# Microfacet energies of the (1×n) missing-row series on fcc(110)

A missing-row reconstruction of an fcc(110) surface exchanges the flat termination for a corrugated one whose sides are {111} microfacets. The derivation below expresses its energy through the {111} surface energy and a line energy of ridges and valleys, and then finds which period $n$ has the lowest energy.

## 1. Premises and conventions

The crystal is a one-component fcc solid with cubic lattice parameter $a$, at zero temperature and zero pressure. The mean surface normal is $[110]$.

In this orientation the crystal consists of close-packed rows along $[1\bar10]$.

- Atoms within a row are $a/\sqrt2$ apart.
- Rows within one (110) layer are $a$ apart along $[001]$.
- Successive layers are $a/(2\sqrt2)$ apart in height, and their rows are displaced by $a/2$ along $[001]$.

The symbol (1×n) denotes a surface cell of length $a/\sqrt2$ along $[1\bar10]$ and $na$ along $[001]$. The unreconstructed surface is (1×1).

Let $E$ be the energy attributed to one surface region containing $N$ atoms, $\varepsilon_b$ the energy per atom of the bulk, and $A$ the area projected on the (110) plane. The surface energy is

$$\gamma_n=\frac{E-N\varepsilon_b}{A}. \tag{1}$$

Atoms removed to form the troughs are thereby counted at the bulk energy, so surfaces with different numbers of atoms can be compared. I write $\gamma_{110}\equiv\gamma_1$ for the unreconstructed surface and $\gamma_{111}$ for the energy of a flat (111) surface per unit of its own area.

The comparison covers the (1×n) series and its limit $n\to\infty$, which represents macroscopic {111} facets.

## 2. Geometry of the troughs

Label the columns of rows by an integer $j$, with position $ja/2$ along $[001]$. Label the layers by their depth $k=0,1,2,\dots$ below the ridge. A row exists in the bulk lattice where $j$ and $k$ have the same parity.

The (1×n) surface is defined by the depth $D_j$ of the uppermost occupied row in column $j$:

$$D_j=|j|\quad(-n\le j\le n),\qquad D_{j+2n}=D_j. \tag{2}$$

There is a ridge at $j=0$ and a valley at $j=n$. Each period has $2n$ columns, hence $2n$ uppermost rows: one ridge row, one valley row and $2(n-1)$ rows on the facets between them.

For $n=1$, equation (2) gives depths $0,1,0,1,\dots$, which is the unreconstructed surface. For $n=2$ it gives $0,1,2,1,\dots$, in which every second row of the top layer is missing.

In general, layer $k<n$ has $n$ row sites per period, of which those at $j=-k,-k+2,\dots,k$ are occupied. It therefore lacks $n-1-k$ rows. The total number of missing rows per period is

$$\sum_{k=0}^{n-1}(n-1-k)=\frac{n(n-1)}2. \tag{3}$$

This gives one missing row for $n=2$ and three for $n=3$.

**Orientation of the sides.** Going from one column to the next, the side moves by $a/2$ along $[001]$ and by $a/(2\sqrt2)$ in height. Its slope is $1/\sqrt2$. The planes $(111)$ and $(11\bar1)$ both contain $[1\bar10]$, and their angle $\theta$ to (110) satisfies

$$\cos\theta=\frac{(1,1,0)\cdot(1,1,\pm1)}{\sqrt2\,\sqrt3}=\sqrt{\frac23},\qquad \tan\theta=\frac1{\sqrt2}. \tag{4}$$

The slopes agree, so the two sides of a trough are $(111)$ and $(11\bar1)$ facets. The angle is 35.26°. Cubic symmetry makes the two facets equivalent, and both have surface energy $\gamma_{111}$.

**Area.** A facet that covers a projected area $A$ has true area $A/\cos\theta=\sqrt{3/2}\,A$. The sides cover the whole projected period, so this factor is the same for every $n$. Deepening the troughs leaves the total facet area unchanged and reduces the number of ridges and valleys.

## 3. Energy of the series

One period, taken over unit length along $[1\bar10]$, has projected area $na$ and facet area $\sqrt{3/2}\,na$. Assign the energy $\gamma_{111}$ to each unit of facet area. Whatever remains is assigned to the one ridge and the one valley in the period, as a line energy $\lambda_n$ per unit length:

$$na\,\gamma_n=\sqrt{\tfrac32}\,na\,\gamma_{111}+\lambda_n .$$

Division by $na$ gives

$$\boxed{\;\gamma_n=\sqrt{\tfrac32}\,\gamma_{111}+\frac{\lambda_n}{na}\;} \tag{5}$$

As it stands, (5) defines $\lambda_n$. It acquires predictive content through a premise about how $\lambda_n$ depends on $n$. The line energy is an excess over facet energy, so it may have either sign.

If $\lambda_n$ stays bounded as $n$ grows, then

$$\gamma_\infty=\sqrt{\tfrac32}\,\gamma_{111}. \tag{6}$$

Setting $n=1$ in (5) gives the line energy of the unreconstructed surface,

$$\lambda_1=a\left(\gamma_{110}-\sqrt{\tfrac32}\,\gamma_{111}\right). \tag{7}$$

## 4. The microfacet criterion

From (6), macroscopic facets have lower energy than the unreconstructed surface when

$$\boxed{\;\frac{\gamma_{110}}{\gamma_{111}}>\sqrt{\tfrac32}\;} \tag{8}$$

The threshold is 1.225. By (7), the criterion is equivalent to $\lambda_1>0$. When it holds, (1×1) cannot be the lowest member of the series, because $\gamma_n$ approaches $\gamma_\infty<\gamma_{110}$ for large $n$. The criterion does not say which $n$ replaces it. That depends on the line energies with $n\ge2$.

**Case A: one line energy for all n.** Let $\lambda_n=\lambda$ for every $n\ge1$. For two members $m$ and $n$,

$$\gamma_m-\gamma_n=\frac{\lambda}{a}\left(\frac1m-\frac1n\right). \tag{9}$$

Take $m<n$, so that the bracket is positive.

- For $\lambda>0$ the energy falls with every increase of $n$, and the surface favours macroscopic faceting.
- For $\lambda<0$ the energy rises with $n$, and (1×1) is lowest.
- For $\lambda=0$ all members have the same energy.

A single constant line energy therefore cannot select (1×2) as the unique minimum.

**Case B: a separate value for n = 1.** Let $\lambda_n=\lambda$ for $n\ge2$, while $\lambda_1$ is independent of it. By (9), (1×2) lies below all larger periods and below macroscopic facets when $\lambda<0$. It lies below (1×1) when $\lambda/2<\lambda_1$. Hence (1×2) is the unique minimum when

$$\lambda<0\quad\text{and}\quad\lambda<2\lambda_1. \tag{10}$$

If (8) holds, $\lambda_1$ is positive and the second condition follows from the first. Criterion (8) then removes the flat surface, and the negative line energy selects the shortest reconstructed period.

## 5. What nearest-neighbour coordination can decide

A site-energy model shows where the line energy comes from. Let each atom at its unrelaxed lattice site have an excess energy $e(Z)$ that depends on its number $Z$ of nearest neighbours, with $e(12)=0$.

Relative to an atom in column $j$, the twelve neighbours are distributed as follows:

- two in the same row;
- one two layers above and one two layers below, in the same column;
- two in each adjacent column one layer above, four in all;
- two in each adjacent column one layer below, four in all.

For an uppermost atom, the neighbour two layers above is missing. The pair one layer above in column $j+1$ is missing if $D_{j+1}=D_j+1$ and present if $D_{j+1}=D_j-1$. The number missing there is thus $D_{j+1}-D_j+1$, and column $j-1$ gives the corresponding expression. All other neighbours are present. The total number missing is

$$m_j=3+D_{j+1}+D_{j-1}-2D_j. \tag{11}$$

At the ridge the second difference of $D_j$ is $+2$, on a facet it is 0, and in the valley it is $-2$. The missing neighbours number 5, 3 and 1, so the coordination numbers are 7, 9 and 11.

An atom below the uppermost one in its column has all twelve neighbours: its upper neighbour in the same column is occupied, and its depth is at least $D_j+2$, so the adjacent sites one layer above it are occupied too.

Summing over one surface cell gives

$$na\,\frac{a}{\sqrt2}\,\gamma_n=e(7)+e(11)+2(n-1)e(9). \tag{12}$$

On a flat (111) surface the top atoms have nine neighbours and the atoms below have twelve. The area per surface atom is $\sqrt3a^2/4$, so $\gamma_{111}=4e(9)/(\sqrt3a^2)$. The facet term of (5), multiplied by the cell area, becomes

$$\sqrt{\tfrac32}\;\frac{na^2}{\sqrt2}\;\frac{4e(9)}{\sqrt3\,a^2}=2n\,e(9).$$

Subtracting this from (12) and dividing by the cell length $a/\sqrt2$ leaves the line energy

$$\lambda=\frac{\sqrt2}{a}\,\bigl[e(7)+e(11)-2e(9)\bigr]. \tag{13}$$

It is independent of $n$ and holds for $n=1$ as well. The model belongs to Case A, and three consequences follow.

1. If $e$ is linear in the number of missing neighbours, as for additive nearest-neighbour bonds, the bracket vanishes. Then $\gamma_{110}/\gamma_{111}=\sqrt{3/2}$, and the whole series is degenerate. The same degeneracy appears in (11): the second differences sum to zero over a period, leaving $6n$ missing neighbours for a projected length $na$.
2. If $e$ is strictly convex in $Z$, then $\lambda>0$, because 9 is the midpoint of 7 and 11. An example is $e(Z)=e_0\,(1-\sqrt{Z/12})$ with $e_0>0$. This model favours macroscopic faceting.
3. If $e$ is strictly concave, then $\lambda<0$, and (1×1) is lowest.

A unique minimum at a finite $n\ge2$ thus requires an energy that depends on more than the nearest-neighbour coordination of each atom.

## 6. A ridge–valley interaction that selects a finite period

Adjacent ridges and valleys are separated by $na/2$ along $[001]$. As a model of their interaction, let the line energy contain a repulsive term that falls with the square of this distance:

$$\lambda_n=\lambda+\frac{\kappa}{n^2},\qquad \kappa>0. \tag{14}$$

Here $\lambda$ is the line energy at large separation. Both parameters have the dimension of energy per length, and the law is taken to hold down to $n=1$. Equation (5) becomes

$$\gamma_n=\sqrt{\tfrac32}\,\gamma_{111}+\frac1a\left(\frac{\lambda}{n}+\frac{\kappa}{n^3}\right). \tag{15}$$

For $\lambda\ge0$ both terms in the bracket are non-increasing in $n$ and the second one decreases, so the series again runs towards macroscopic facets.

For $\lambda=-|\lambda|<0$ the two terms compete. The change on going from $n$ to $n+1$ is

$$a(\gamma_{n+1}-\gamma_n)=|\lambda|\left(\frac1n-\frac1{n+1}\right)-\kappa\left(\frac1{n^3}-\frac1{(n+1)^3}\right).$$

The first bracket equals $1/[n(n+1)]$. The second equals $(3n^2+3n+1)/[n^3(n+1)^3]$. Taking out the common factor gives

$$a(\gamma_{n+1}-\gamma_n)=\frac{|\lambda|-\kappa\,q_n}{n(n+1)},\qquad q_n=\frac{3}{n(n+1)}+\frac{1}{n^2(n+1)^2}. \tag{16}$$

Since $q_n$ decreases with $n$, the energy first falls while $q_n>|\lambda|/\kappa$ and then rises once $q_n<|\lambda|/\kappa$. There is no second minimum. For $n\ge2$, the (1×n) surface is the unique minimum when

$$q_n<\frac{|\lambda|}{\kappa}<q_{n-1}. \tag{17}$$

The energy rises from this minimum towards $\gamma_\infty$, so the selected surface also lies below macroscopic facets. With $q_1=7/4$ and $q_2=19/36$, the condition for (1×2) is

$$\boxed{\;\frac{19}{36}<\frac{|\lambda|}{\kappa}<\frac74\;} \tag{18}$$

For $|\lambda|/\kappa>7/4$ the energy rises from the first step, and (1×1) is lowest. Below $19/36$ the minimum moves to $n\ge3$.

The (1×2) line is the lowest between its crossing with (1×3) at $|\lambda|/\kappa=19/36$ and its crossing with (1×1) at $7/4$. Plotted are the energies (15) for $\lambda<0$, measured from macroscopic facets in units of $\kappa/a$, against the ratio $|\lambda|/\kappa$.

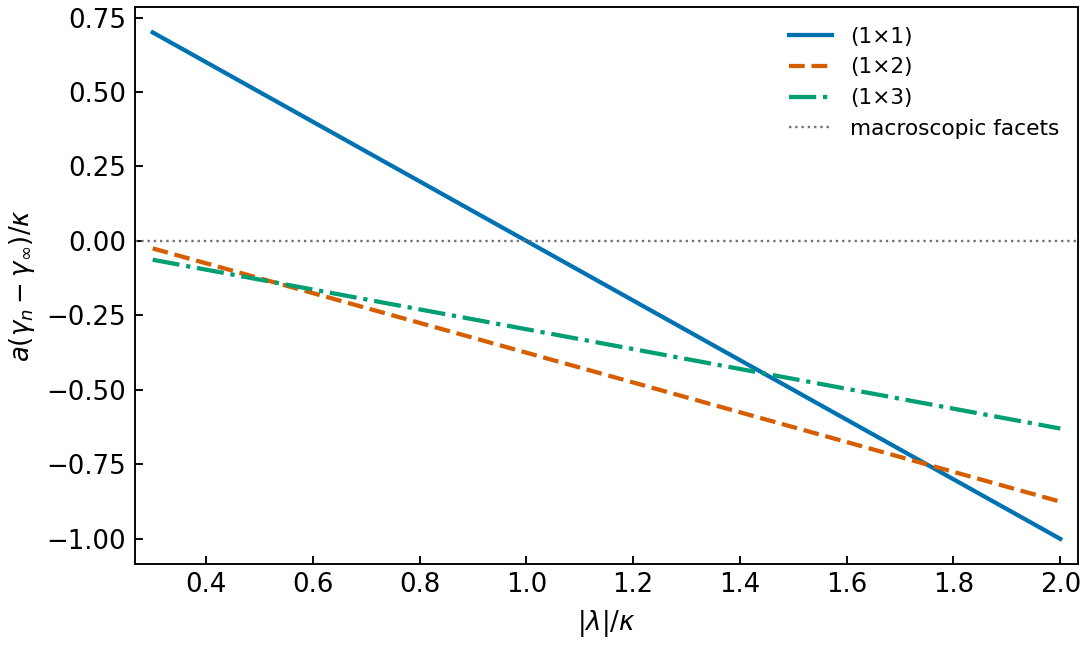

The relation to criterion (8) follows from $\lambda_1=\kappa-|\lambda|$. Inserted into (7), it gives

$$\frac{\gamma_{110}}{\gamma_{111}}=\sqrt{\tfrac32}+\frac{\kappa-|\lambda|}{a\,\gamma_{111}}. \tag{19}$$

The ratio exceeds the threshold when $|\lambda|<\kappa$. The interval (18), however, extends to $|\lambda|=7\kappa/4$. Between $\kappa$ and $7\kappa/4$ the (1×2) surface is lowest although (8) fails. Criterion (8) is therefore sufficient to displace the unreconstructed surface within the series, but it is not necessary.

## 7. Numerical illustration: a model fcc metal with a (1×2) minimum

Platinum is listed as face-centred cubic (Li 2021), so the geometry of Section 2 applies to its (110) surface. The energies below belong to a model fcc metal with this geometry, and all its parameters are assumed:

- lattice parameter $a=$ 0.4 nm;
- surface energies $\gamma_{111}=$ 2.0 J/m² and $\gamma_{110}=$ 2.5 J/m²;
- line energy at large separation $\lambda=-$0.3 eV/nm, with the interaction law (14).

**Criterion.** The ratio $\gamma_{110}/\gamma_{111}$ is 1.250, above the threshold 1.225. Macroscopic facets would have the energy $\gamma_\infty=$ 2.449 J/m² per projected area, which is below $\gamma_{110}$.

**Line energies.** Equation (7) gives $\lambda_1=$ 0.126 eV/nm. The interaction parameter follows as $\kappa=\lambda_1+|\lambda|=$ 0.426 eV/nm. For the (1×2) surface, (14) gives $\lambda_2=\lambda+\kappa/4=$ −0.193 eV/nm. The line energy has changed sign between $n=1$ and $n=2$.

**Selection.** The ratio $|\lambda|/\kappa$ is 0.704. It lies inside the interval (18), whose ends are 0.528 and 1.75, so (1×2) is the minimum. Equation (15) gives the energies themselves:

| Surface | Energy per projected area (J/m²) |
|---|---|
| (1×1) | 2.500 |
| (1×2) | 2.411 |
| (1×3) | 2.416 |
| (1×4) | 2.422 |
| macroscopic {111} facets | 2.449 |

**Energy gain.** One (1×2) cell has projected area $2a\cdot a/\sqrt2=\sqrt2\,a^2$. Relative to the unreconstructed surface, the model gains

$$\Delta E=\sqrt2\,a^2(\gamma_1-\gamma_2)=\frac{a}{\sqrt2}\,(2\lambda_1-\lambda_2), \tag{20}$$

which is 0.126 eV per cell. The facet energy cancels in this difference because (1×1) and (1×2) have the same microfacet area. In the model, the (1×2) reconstruction is stabilised by replacing two ridge–valley pairs of line energy $\lambda_1$ with one pair of line energy $\lambda_2$.